# Interface pressure of a via in a cubic (001) substrate: a wrong attempt and its repair

A via that would, if free, expand by a strain $e$ in every direction presses on the wall of its hole. The bonded substrate also stops it from lengthening, and this blocked axial expansion contributes to the wall pressure through the elastic constant $C_{12}$. **The first derivation below drops that contribution and is wrong.** Its answer, Eq. (8), is not to be used. The correct pressure is Eq. (12).

## Model and conventions

The results hold under the following premises.

- **Geometry.** The substrate is an unbounded cubic crystal with $x$, $y$, $z$ along [100], [010], [001]. The via is an infinitely long circular cylinder of radius $a$ along $z$. No load acts far from it.
- **Elasticity.** Fill and substrate are linearly elastic, with the same cube axes and the same constants $C_{11}$, $C_{12}$, $C_{44}$. Strains are small. Stability requires $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$, from which $C_{11}>0$ and $C_{11}+C_{12}>0$ follow.
- **Misfit.** Strains are measured from the stress-free state of the substrate. The fill has a uniform stress-free strain $e$ along each of the three axes. For a uniform temperature rise $\Delta T$ from a stress-free state, $e=\Delta\alpha\,\Delta T$, where the constant $\Delta\alpha$ is the expansion coefficient of the fill minus that of the substrate.
- **Interface.** The wall is bonded, so displacement and traction are continuous across it.
- **Plane strain.** Nothing depends on $z$, and the axial displacement is zero. The total strain $\varepsilon_{zz}$ therefore vanishes in both via and substrate.

Tensile stress is positive, and a positive pressure $p$ means compression. The shear strain $\varepsilon_{xy}$ is the tensor component. The position in the plane is $\mathbf r=(x,y)$, and the function $\chi(\mathbf r)$ equals 1 inside the via and 0 outside.

## The wrong attempt

### Step 1: Hooke's law in the plane (the wrong step)

The attempt argues that nothing happens along $z$ in plane strain, and strikes every $z$ term from Hooke's law:

$$
\sigma_{xx}=C_{11}(\varepsilon_{xx}-e\chi)+C_{12}(\varepsilon_{yy}-e\chi)\qquad\text{(wrong)}\tag{1}
$$

It does the same for $\sigma_{yy}$. Collecting the misfit terms gives the form

$$
\begin{aligned}
\sigma_{xx}&=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}-S\chi,\\
\sigma_{yy}&=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy}-S\chi,\\
\sigma_{xy}&=2C_{44}\varepsilon_{xy}.
\end{aligned}\tag{2}
$$

The **driving stress** $S$ is the in-plane pressure that the via would carry if its total strain were held at zero. Equation (1) assigns it the value $S_{\mathrm w}=(C_{11}+C_{12})e$, where the subscript w marks a wrong quantity. Steps 2 to 4 solve Eq. (2) for an arbitrary $S$.

### Step 2: Build the circle from one-dimensional profiles

Let $\mathbf n=(\cos\theta,\sin\theta)$ and $s=\mathbf n\cdot\mathbf r$, and let $\langle\cdot\rangle$ denote the average over $0\le\theta\le\pi$. The circular via can be written as an average of profiles, each of which varies along a single direction:

$$
\chi(\mathbf r)=\langle f(\mathbf n\cdot\mathbf r)\rangle,\qquad
f(s)=\begin{cases}1,&|s|<a,\\[4pt] 1-\dfrac{|s|}{\sqrt{s^2-a^2}},&|s|>a.\end{cases}\tag{3}
$$

Inside the via, $|s|\le r<a$ for every direction, so the average is 1. Outside, measure $\theta$ from the direction of $\mathbf r$ and put $\cos\theta_0=a/r$. The substitution $w=r\sin\theta$, with $b^2=r^2-a^2$, gives

$$
\langle f\rangle=1-\frac{2}{\pi}\int_0^{\theta_0}\frac{r\cos\theta\,d\theta}{\sqrt{r^2\cos^2\theta-a^2}}
=1-\frac{2}{\pi}\int_0^{b}\frac{dw}{\sqrt{b^2-w^2}}=0 .
$$

This proves Eq. (3). Because the elastic problem is linear, we can solve it with $f(s)$ in place of $\chi$ and then average over directions.

### Step 3: Solve for one profile

For one profile the displacement is a function $\mathbf U(s)$. By Eq. (2), the traction on a plane with normal $\mathbf n$ is $\mathbf K\mathbf U'-Sf\,\mathbf n$, where the prime denotes $d/ds$ and

$$
\mathbf K=\begin{pmatrix}
C_{11}\cos^2\theta+C_{44}\sin^2\theta&(C_{12}+C_{44})\cos\theta\sin\theta\\
(C_{12}+C_{44})\cos\theta\sin\theta&C_{11}\sin^2\theta+C_{44}\cos^2\theta
\end{pmatrix}.\tag{4}
$$

Equilibrium makes this traction independent of $s$, and the absence of a remote load makes it zero. Hence

$$
\mathbf U'=S\,f(s)\,\mathbf K^{-1}\mathbf n .\tag{5}
$$

An antiderivative of $f$ is $s$ for $|s|<a$ and $s-\operatorname{sgn}(s)\sqrt{s^2-a^2}$ beyond. It is continuous and bounded, and it tends to zero at large $|s|$. The averaged displacement is therefore continuous at the wall and vanishes far away. Equilibrium has been imposed with the step in $\chi$ included, so the wall traction is continuous too.

Introduce $H=C_{11}-C_{12}-2C_{44}$, which is zero for an isotropic solid, and $t=\cos^2\theta\sin^2\theta$. Inverting Eq. (4) gives

$$
D\equiv\det\mathbf K=C_{11}C_{44}+(C_{11}+C_{12})Ht,\qquad
g\equiv\mathbf n\cdot\mathbf K^{-1}\mathbf n=\frac{C_{44}+2Ht}{D}.
$$

The in-plane dilatation of the profile is $\varepsilon_{xx}+\varepsilon_{yy}=\mathbf n\cdot\mathbf U'=Sfg$. Adding the first two lines of Eq. (2) then gives its mean in-plane stress:

$$
\frac{\sigma_{xx}+\sigma_{yy}}{2}=Sf\left[\frac{C_{11}+C_{12}}{2}\,g-1\right]
=-Sf\,\frac{C_{44}(C_{11}-C_{12})}{2D}.\tag{6}
$$

The terms in $Ht$ have cancelled from the numerator.

### Step 4: Average over directions

Inside the via $f=1$ for every direction, so the averaged stress is uniform there. A quarter turn about $z$ leaves both the elastic law, Eq. (2), and the circle unchanged. A uniform in-plane stress with this symmetry has $\sigma_{xx}=\sigma_{yy}=-p$ and $\sigma_{xy}=0$. The wall thus carries the same normal pressure $p$ all round, with no shear.

To average Eq. (6), use $t=\tfrac14\sin^2 2\theta$ to write $D=D_0\cos^2 2\theta+D_1\sin^2 2\theta$, with

$$
D_0=C_{11}C_{44},\qquad D_1=\tfrac14(C_{11}-C_{12})(C_{11}+C_{12}+2C_{44}).
$$

Both are positive by the stability conditions, so $\mathbf K$ is invertible in every direction. The substitution $v=\tan2\theta$ gives

$$
\left\langle\frac1D\right\rangle=\frac{2}{\pi}\int_0^\infty\frac{dv}{D_0+D_1v^2}=\frac{1}{\sqrt{D_0D_1}} .
$$

The average of Eq. (6) inside the via is then $-p$, with

$$
p=SQ,\qquad Q=\sqrt{\frac{C_{44}(C_{11}-C_{12})}{C_{11}(C_{11}+C_{12}+2C_{44})}} .\tag{7}
$$

The factor $Q$ is the fraction of the driving stress that remains after the substrate has yielded elastically to the via. Inserting $S_{\mathrm w}$ gives the attempt's answer:

$$
p_{\mathrm w}=(C_{11}+C_{12})\,e\,Q\qquad\text{(wrong)}\tag{8}
$$

## The symptom: the isotropic limit fails

Equation (8) has the units of stress, is linear in $e$ and predicts compression for an expanding via, so these checks miss the fault. A comparison with an independent solution reveals it. For an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$,

$$
C_{11}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},\quad
C_{12}=\frac{E\nu}{(1+\nu)(1-2\nu)},\quad
C_{44}=\frac{E}{2(1+\nu)} .
$$

Then $Q=(1-2\nu)/[2(1-\nu)]$, and the attempt predicts

$$
p_{\mathrm w}=\frac{Ee}{2(1-\nu^2)}\qquad\text{(wrong)}.
$$

Now solve the isotropic case directly in polar coordinates $(r,\varphi)$. Hooke's law for the hoop strain, and the condition $\varepsilon_{zz}=0$, read

$$
\varepsilon_{\varphi\varphi}=\frac{\sigma_{\varphi\varphi}-\nu(\sigma_{rr}+\sigma_{zz})}{E}+e\chi,\qquad
\sigma_{zz}=\nu(\sigma_{rr}+\sigma_{\varphi\varphi})-Ee\chi .
$$

In the via, $\sigma_{rr}=\sigma_{\varphi\varphi}=-p$ and therefore $\sigma_{zz}=-2\nu p-Ee$. Outside, Lamé's solution for a pressurised circular hole in an unbounded isotropic solid gives $\sigma_{rr}=-\sigma_{\varphi\varphi}=-pa^2/r^2$, so $\sigma_{zz}=0$.

The radial displacement is $r\varepsilon_{\varphi\varphi}$. A bonded wall therefore needs equal hoop strains on its two sides:

$$
(1+\nu)e-\frac{(1+\nu)(1-2\nu)}{E}\,p=\frac{1+\nu}{E}\,p .
$$

Solving for the pressure gives

$$
p=\frac{Ee}{2(1-\nu)} .\tag{9}
$$

**The attempt gives this pressure divided by $1+\nu$.** The two answers agree at $\nu=0$, where $C_{12}=0$, so a test without Poisson coupling would also miss the fault. The pattern points to a missing term in $C_{12}$.

## The faulty line

The fault is in Eq. (1). Stress is set by the elastic strain, which is the total strain minus the misfit, in all three directions:

$$
\sigma_{xx}=C_{11}(\varepsilon_{xx}-e\chi)+C_{12}(\varepsilon_{yy}-e\chi)+C_{12}(\varepsilon_{zz}-e\chi).\tag{10}
$$

Plane strain sets the **total** axial strain $\varepsilon_{zz}$ to zero. The **elastic** axial strain in the via is then $-e$, and the last term of Eq. (10) equals $-C_{12}e$. Equation (1) discarded the whole bracket when it should have discarded $\varepsilon_{zz}$ and kept the misfit.

Setting that bracket to zero amounts to taking $\varepsilon_{zz}=e$ in the via and $\varepsilon_{zz}=0$ in the substrate. The two would slide past each other by an amount that grows linearly along $z$, which contradicts the bonded wall.

The fault also shows as a force imbalance, for any degree of anisotropy. Insert the attempt's strains into Eq. (10) with $\varepsilon_{zz}=0$. The stresses in the substrate are unchanged, so the normal stress just outside the wall is $-p_{\mathrm w}$. Just inside it is $-p_{\mathrm w}-C_{12}e$. The wall is left with an unbalanced traction of size $|C_{12}e|$.

## The mended derivation

Put $\varepsilon_{zz}=0$ in Eq. (10) and keep all three misfit terms:

$$
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}-(C_{11}+2C_{12})\,e\chi .
$$

The expression for $\sigma_{yy}$ follows by exchanging $x$ and $y$. The shear stress is unchanged, because the misfit has no shear component. The stresses again have the form of Eq. (2), now with

$$
S=\underbrace{(C_{11}+C_{12})\,e}_{\text{in-plane misfit}}+\underbrace{C_{12}\,e}_{\text{axial misfit}}=(C_{11}+2C_{12})\,e .\tag{11}
$$

Steps 2 to 4 made no use of the value of $S$, so Eq. (7) stands. The uniform in-plane pressure in the via, which is also the interface pressure, is

$$
\boxed{\,p=(C_{11}+2C_{12})\,e\,\sqrt{\frac{C_{44}(C_{11}-C_{12})}{C_{11}(C_{11}+C_{12}+2C_{44})}}\,}\tag{12}
$$

It is independent of the via radius. A negative misfit gives $p<0$, which is a tension across the wall.

The in-plane strain in the via, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{\mathrm{in}}$, follows from Eq. (2). The axial stress follows from the $z$ counterpart of Eq. (10):

$$
\varepsilon_{\mathrm{in}}=\frac{S(1-Q)}{C_{11}+C_{12}},\qquad
\sigma_{zz}=2C_{12}\,\varepsilon_{\mathrm{in}}-S .
$$

The wall moves outward by $a\varepsilon_{\mathrm{in}}$.

In the isotropic limit $C_{11}+2C_{12}=E/(1-2\nu)$, and Eq. (12) becomes

$$
p=\frac{Ee}{1-2\nu}\cdot\frac{1-2\nu}{2(1-\nu)}=\frac{Ee}{2(1-\nu)},
$$

in agreement with Eq. (9). The force imbalance also disappears, since the stresses brought into equilibrium are now those of Eq. (10).

## The size of the error

Dividing Eq. (8) by Eq. (12) cancels both $Q$ and $e$:

$$
\frac{p_{\mathrm w}}{p}=\frac{C_{11}+C_{12}}{C_{11}+2C_{12}},\qquad
\frac{p-p_{\mathrm w}}{p}=\frac{C_{12}}{C_{11}+2C_{12}} .\tag{13}
$$

The relative error is independent of $C_{44}$, the radius and the misfit. For $C_{12}>0$ the attempt underestimates the magnitude of the pressure, by a fraction that stays below $1/3$ because $C_{12}<C_{11}$. By Eq. (5), all in-plane displacements, strains and stresses are proportional to $S$. The same fraction is therefore missing from these fields in the surrounding substrate.

### A cube-aligned via in a gallium arsenide substrate

We represent the gallium arsenide substrate by a model cubic crystal with the assumed round constants $C_{11}$ = 120 GPa, $C_{12}$ = 55 GPa and $C_{44}$ = 60 GPa. The fill shares these constants and has an assumed expansion mismatch $\Delta\alpha$ = 10⁻⁵ K⁻¹. The results below belong to this model and are not measured properties of gallium arsenide.

Take a via of radius 10 µm and a temperature rise of 200 K. The misfit is $e$ = 0.200 %, and Eq. (7) gives $Q$ = 0.332.

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Driving stress (MPa) | 350 | 460 |
| Interface pressure (MPa) | 116.2 | 152.7 |
| In-plane strain in the via (%) | 0.134 | 0.176 |
| Outward wall displacement (nm) | 13.4 | 17.6 |

The attempt omits 110 MPa of driving stress. Multiplied by $Q$, this is a pressure deficit of 36.5 MPa, so **the wrong answer is 23.9 % too low**. In the mended solution the via also carries an axial compression of 267 MPa.

The two pressure curves start from the same value at $C_{12}=0$, where the blocked axial expansion does not load the wall, and then separate by $C_{12}eQ$, with the wrong one lying lower. They show Eqs. (8) and (12) as $C_{12}$ is varied at fixed $C_{11}$ = 120 GPa, $C_{44}$ = 60 GPa and $e$ = 0.200 %; the vertical line marks the model substrate. Both fall to zero with $Q$ at the stability limit $C_{12}=C_{11}$, although the relative error keeps growing toward $1/3$.

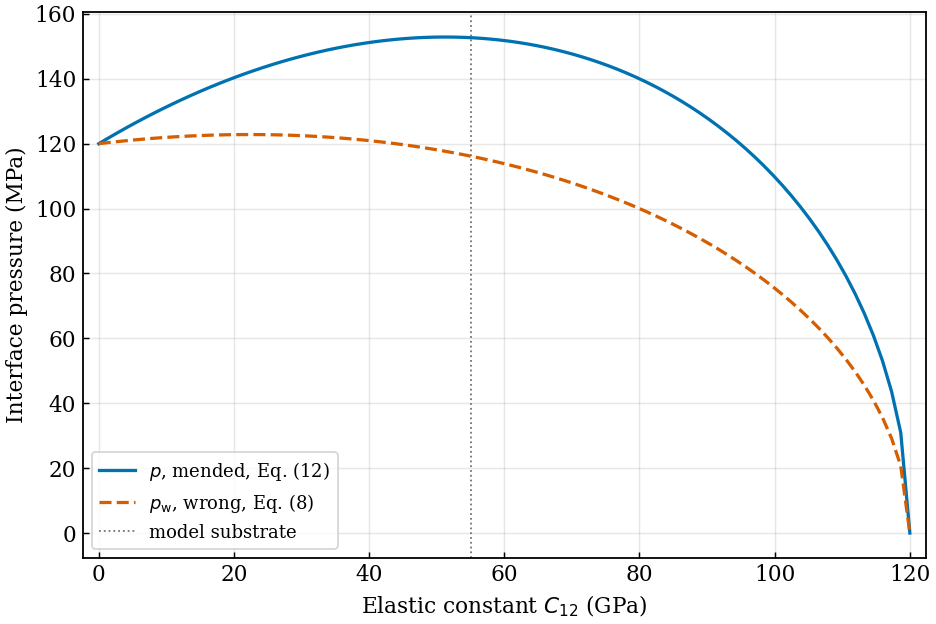

The error can reverse a design decision. Suppose the wall pressure must stay below an assumed limit of 130 MPa. At the temperature rise above, the attempt passes the via, while Eq. (12) rejects it. The attempt would allow a rise of 224 K, which is 31.4 % more than the 170 K that the model permits.